\section*{Premises and conventions}

A nonlinear parent molecule of $N$ atoms breaks into two fragments. I want the distribution of the total vibrational energy $E_v$ of the fragments when their vibrations stop exchanging energy before their rotations do. The zero of energy is the zero-point level of the separated fragments, and $E>0$ is the total energy above it, in the centre-of-mass frame. The total angular momentum is $J=0$.

I assume the following.

\begin{enumerate}
\item The fragment vibrational levels are $E_n$ with degeneracy $g_n$, where $E_0=0$ and $g_0=1$. Rotational constants do not depend on $n$, and any electronic degeneracy is the same factor for all $n$.
\item There is a freezing stage at which the fragment vibrations already have their final energies $E_n$. Up to this stage energy is randomised, so all states in the energy shell at $E$ are equally populated. After it, $n$ is conserved.
\item At the freezing stage the parent vibrations that have no counterpart among the fragment vibrations, the $s$ disappearing modes, are free motions. Mode $i$ has energy $a_ip_i^2$ and a coordinate range $L_i$, both independent of $n$. The potential energy has its product value, so these modes share the energy $E-E_n$.
\item After freezing, the nonvibrational motions keep exchanging energy until the fragments separate. For a given $n$, each open $J=0$ channel is then equally probable.
\end{enumerate}

The comparison theory is phase space theory (PST). There a single ensemble persists up to separation, and each open channel has the same probability whatever its $n$. A channel counts as open when its asymptotic translational energy is nonnegative; I impose no further centrifugal restriction.

\section*{Counting the disappearing modes}

The parent has $3N-6$ vibrations. Fragment $f$ has $N_f$ atoms and $r_f$ rotational degrees of freedom, with $r_f=0$, 2 or 3 for an atom, a linear fragment or a nonlinear one. It has $3N_f-3-r_f$ vibrations. Since $N_1+N_2=N$,
\begin{equation}
s=(3N-6)-(3N-6-r_1-r_2)=r_1+r_2 .
\label{eq:s}
\end{equation}
The reaction coordinate is one of these $s$ modes, because it too is a parent vibration that the fragments lack. As $N\ge3$, at least one fragment is not an atom, and $s\ge2$.

\section*{Density of states of the free modes}

Let $\rho_s(\epsilon)$ be the classical density of states of the $s$ free modes at energy $\epsilon$. Its Laplace transform is their partition function, which factorises into Gaussian integrals:
\begin{equation}
\int_0^\infty e^{-\beta\epsilon}\rho_s(\epsilon)\,d\epsilon
=\prod_{i=1}^{s}\frac{L_i}{h}\int_{-\infty}^{\infty}e^{-\beta a_ip_i^2}\,dp_i
=\beta^{-s/2}\prod_{i=1}^{s}\frac{L_i}{h}\sqrt{\frac{\pi}{a_i}} .
\end{equation}
The definition of the gamma function gives
\begin{equation}
\int_0^\infty e^{-\beta\epsilon}\epsilon^{s/2-1}\,d\epsilon=\Gamma(s/2)\,\beta^{-s/2},
\end{equation}
and the Laplace transform determines the density. Therefore
\begin{equation}
\rho_s(\epsilon)=C_s\,\epsilon^{s/2-1},\qquad
C_s=\frac{\pi^{s/2}}{\Gamma(s/2)}\prod_{i=1}^{s}\frac{L_i}{h\sqrt{a_i}} .
\label{eq:rho}
\end{equation}

\section*{The vibrational distribution}

In the energy shell at freezing, the number of states per unit energy with vibrational level $n$ is $g_n\rho_s(E-E_n)$. By premise 2 this number is proportional to the population. By premise 3 the constant $C_s$ is common to all $n$ and cancels:
\begin{equation}
P_n^{\mathrm{SSE}}=\frac{g_n(E-E_n)^{s/2-1}}
{\displaystyle\sum_{E_m<E}g_m(E-E_m)^{s/2-1}},\qquad E_n<E .
\label{eq:sse}
\end{equation}
SSE stands for separate statistical ensembles. With the vibrational density $\rho_v(E_v)=\sum_n g_n\delta(E_v-E_n)$ the same result reads
\begin{equation}
P^{\mathrm{SSE}}(E_v)\propto\rho_v(E_v)\,(E-E_v)^{s/2-1},\qquad 0\le E_v<E .
\end{equation}
Conservation of $n$ after freezing carries this distribution unchanged to the separated products.

\section*{The PST weight at zero total angular momentum}

For comparison I need the number $W(\epsilon)$ of open $J=0$ channels when $\epsilon=E-E_n$ is left for rotation and translation.

First, why channels have equal weight in PST. One direction of translation at speed $v$ has $1/(hv)$ states per unit length and unit energy. Multiplying by $v$ gives the flux $1/h$, the same for each open channel.

Now I couple the rotational angular momenta of the fragments to a resultant $j$. A multiplet with resultant $j$ contains $2j+1$ rotor states. The orbital angular momentum $l$ can combine with it to $J=0$ if and only if $l=j$, and then in one way. Each multiplet thus supplies one channel, and each rotor state supplies a share $1/(2j+1)$:
\begin{equation}
W(\epsilon)=\sum_{\substack{\text{rotor states}\\E_{\mathrm{rot}}\le\epsilon}}\frac{1}{2j+1} .
\end{equation}

I take the rotations as classical. With $r=r_1+r_2$ rotational coordinates $q$ and momenta $p$, and with $2j+1\to2|\mathbf j|/\hbar$,
\begin{equation}
W(\epsilon)=\int\frac{d^rq\,d^rp}{h^r}\,
\frac{\hbar}{2|\mathbf j(q,p)|}\,
\Theta\bigl(\epsilon-H_{\mathrm{rot}}(q,p)\bigr) .
\end{equation}
Here $\Theta$ is the unit step, $H_{\mathrm{rot}}$ is quadratic in $p$, and $\mathbf j$ is linear in $p$. The singularity at $|\mathbf j|=0$ is integrable, since the measure there is proportional to $|\mathbf j|\,d|\mathbf j|$ for $r=2$ and to $|\mathbf j|^2d|\mathbf j|$ for larger $r$. I substitute $p=\sqrt{\epsilon}\,p'$. The volume element yields $\epsilon^{r/2}$, the factor $1/|\mathbf j|$ yields $\epsilon^{-1/2}$, and the step becomes independent of $\epsilon$. With Eq.~\eqref{eq:s},
\begin{equation}
W(\epsilon)=w\,\epsilon^{(s-1)/2},
\label{eq:W}
\end{equation}
where $w$ does not depend on $\epsilon$.

I check this by an explicit count for two linear fragments with equal rotational constant $B$. For given $j_1,j_2$ the resultant runs from $|j_1-j_2|$ to $j_1+j_2$, which makes $2\min(j_1,j_2)+1$ channels. In terms of $x=j_1+\tfrac12$ and $y=j_2+\tfrac12$ this number is $2\min(x,y)$, and $E_{\mathrm{rot}}=B(x^2+y^2-\tfrac12)$. The classical count drops the constant $\tfrac12$ and replaces the sum by an integral over a quarter disc of radius $R=\sqrt{\epsilon/B}$:
\begin{align}
W(\epsilon)&=\int_0^R\!k^2\,dk\int_0^{\pi/2}\!2\min(\cos\theta,\sin\theta)\,d\theta\nonumber\\
&=\frac{R^3}{3}\cdot4\left(1-\frac{1}{\sqrt2}\right)
=\frac{2(2-\sqrt2)}{3}\left(\frac{\epsilon}{B}\right)^{3/2}.
\label{eq:W4}
\end{align}
Here $s=4$, and the exponent $3/2$ agrees with Eq.~\eqref{eq:W}.

The PST vibrational distribution follows by summing channels within each level:
\begin{equation}
P_n^{\mathrm{PST}}=\frac{g_n(E-E_n)^{(s-1)/2}}
{\displaystyle\sum_{E_m<E}g_m(E-E_m)^{(s-1)/2}} .
\label{eq:pst}
\end{equation}

The half power between Eqs.~\eqref{eq:sse} and \eqref{eq:pst} has a simple origin. SSE weights vibrational levels by population in an energy shell, with the reaction coordinate included as a free mode. If I weighted the same free modes by outgoing flux instead, each state of the other $s-1$ modes would contribute $1/h$ per unit energy, and the weight would be
\begin{equation}
\frac1h\int_0^\epsilon\rho_{s-1}(x)\,dx\propto\epsilon^{(s-1)/2},
\end{equation}
the PST power. The difference in vibrational excitation therefore rests on the population weighting in premise 2.

\section*{Below the first vibrational threshold}

Let $E_1$ be the lowest excited vibrational level of the fragment pair. Premise 4 gives the joint probability of a particular vibrational state in level $n$ and a particular open rotational channel $c$:
\begin{equation}
P^{\mathrm{SSE}}(n,c)=\frac{P_n^{\mathrm{SSE}}}{g_n\,W(E-E_n)},\qquad
P^{\mathrm{PST}}(n,c)=\frac{1}{\sum_m g_mW(E-E_m)} .
\end{equation}
For $0<E<E_1$ the sums contain the term $m=0$ alone. Then $P_0^{\mathrm{SSE}}=P_0^{\mathrm{PST}}=1$, and both joint probabilities equal $1/W(E)$. The two theories coincide in the rotational and translational distributions as well as in the vibrational one. This step uses no property of $W$ beyond its being the same count in both theories.

\section*{Above the threshold}

Dividing Eq.~\eqref{eq:sse} by Eq.~\eqref{eq:pst} gives
\begin{equation}
P_n^{\mathrm{SSE}}=\frac{G_n}{\langle G\rangle}\,P_n^{\mathrm{PST}},\qquad
G_n=(E-E_n)^{-1/2},\qquad
\langle G\rangle=\sum_nP_n^{\mathrm{PST}}G_n .
\end{equation}
The factor $G_n$ grows with $E_n$. For any function $F_n=F(E_n)$ I then have
\begin{align}
\langle F\rangle_{\mathrm{SSE}}-\langle F\rangle_{\mathrm{PST}}
&=\frac{\langle FG\rangle-\langle F\rangle\langle G\rangle}{\langle G\rangle}\nonumber\\
&=\frac{1}{2\langle G\rangle}\sum_{n,m}P_n^{\mathrm{PST}}P_m^{\mathrm{PST}}
(F_n-F_m)(G_n-G_m),
\label{eq:cov}
\end{align}
where averages without a label on the right are PST averages. The second line follows by multiplying out the product and using $\sum_nP_n^{\mathrm{PST}}=1$.

If $F$ is nondecreasing, no term of the double sum is negative. The choice $F_n=E_n$ makes the terms with $E_n\ne E_m$ positive, so the SSE mean vibrational energy is strictly larger as soon as $E>E_1$. The choice of a step function $F_n=\Theta(E_n-e)$ shows that the probability of finding $E_v$ above any chosen value $e$ is at least as large in SSE as in PST. In this sense SSE is vibrationally hotter.

The classical treatment of rotation is needed here. With a discrete count, $W(0)=1$, because the rotationless channel opens at $\epsilon=0$. For $s>2$ the SSE weight of a newly opened level vanishes at that point, and immediately above $E_1$ the order of the two theories would be reversed.

\section*{Check with classical vibrations}

Suppose the fragments have $m$ classical harmonic vibrations, so that $\rho_v\propto E_v^{m-1}$. The beta integral turns the two distributions into
\begin{equation}
\frac{\langle E_v\rangle_{\mathrm{SSE}}}{E}=\frac{m}{m+s/2},\qquad
\frac{\langle E_v\rangle_{\mathrm{PST}}}{E}=\frac{m}{m+(s+1)/2} .
\end{equation}
The first is equipartition among $m$ oscillators, with two quadratic terms each, and $s$ free modes, with one each. The second is smaller, as Eq.~\eqref{eq:cov} requires. For $m=2$ and $s=4$ the fractions are $1/2$ and $4/9$.

\section*{Illustration: overtone dissociation of H$_2$O$_2$ into 2 OH}

The parent has 6 vibrations and the two OH fragments have 2, so $s=4$. The SSE weight is linear in $E-E_n$, and the PST weight has the power $3/2$.

I use a model with round, assumed parameters, and quote energies as wave numbers $E/(hc)$. The assumed dissociation energy from the parent ground level is 17000 $\mathrm{cm^{-1}}$. Each OH is an assumed harmonic oscillator with quantum $\omega=$ 3600 $\mathrm{cm^{-1}}$. Two O--H stretching overtone levels with $J=0$ are prepared, at assumed energies of 19000 and 25000 $\mathrm{cm^{-1}}$ above the parent ground level.

The lower overtone leaves $E=$ 2000 $\mathrm{cm^{-1}}$. This is less than $\omega$, so both theories put both fragments in $v=0$ and predict the same rotational distribution.

The upper overtone leaves $E=$ 8000 $\mathrm{cm^{-1}}$, which lies between $2\omega$ and $3\omega$. The pair can hold $n=0$, 1 or 2 quanta, and $n$ quanta can be shared between two labelled oscillators in $g_n=n+1$ ways. Exchange of the identical fragments divides each classical weight by the same factor and leaves the ratios unchanged. Hence
\begin{equation}
P_n^{\mathrm{SSE}}\propto(n+1)(E-n\omega),\qquad
P_n^{\mathrm{PST}}\propto(n+1)(E-n\omega)^{3/2} .
\end{equation}

\begin{center}
\begin{tabular}{lcc}
\hline
Quanta in the OH pair & SSE & PST\\
\hline
$n=0$ & 0.417 & 0.523\\
$n=1$ & 0.458 & 0.427\\
$n=2$ & 0.125 & 0.0497\\
\hline
\end{tabular}
\end{center}

The mean vibrational energy of the pair is 2550 $\mathrm{cm^{-1}}$ in SSE and 1895 $\mathrm{cm^{-1}}$ in PST. In this model, freezing the vibrations early raises the mean vibrational energy by a factor of 1.35.

At what total energy do the two theories part, and how does the mean vibrational energy of the OH pair then rise in each? The figure shows this mean against $E$ for $s=4$ and $\omega=$ 3600 $\mathrm{cm^{-1}}$, with the two overtones marked. Both curves are zero up to $E=\omega$, where the SSE curve leaves zero with a kink and the PST curve smoothly, and from there on SSE lies higher.

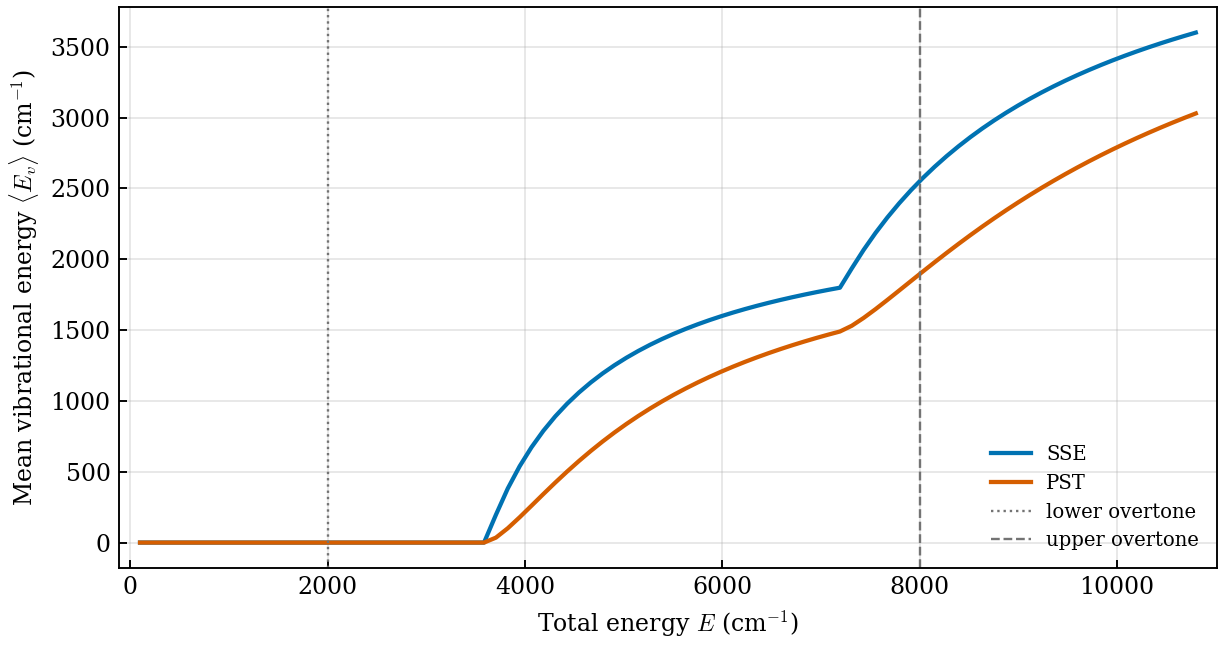

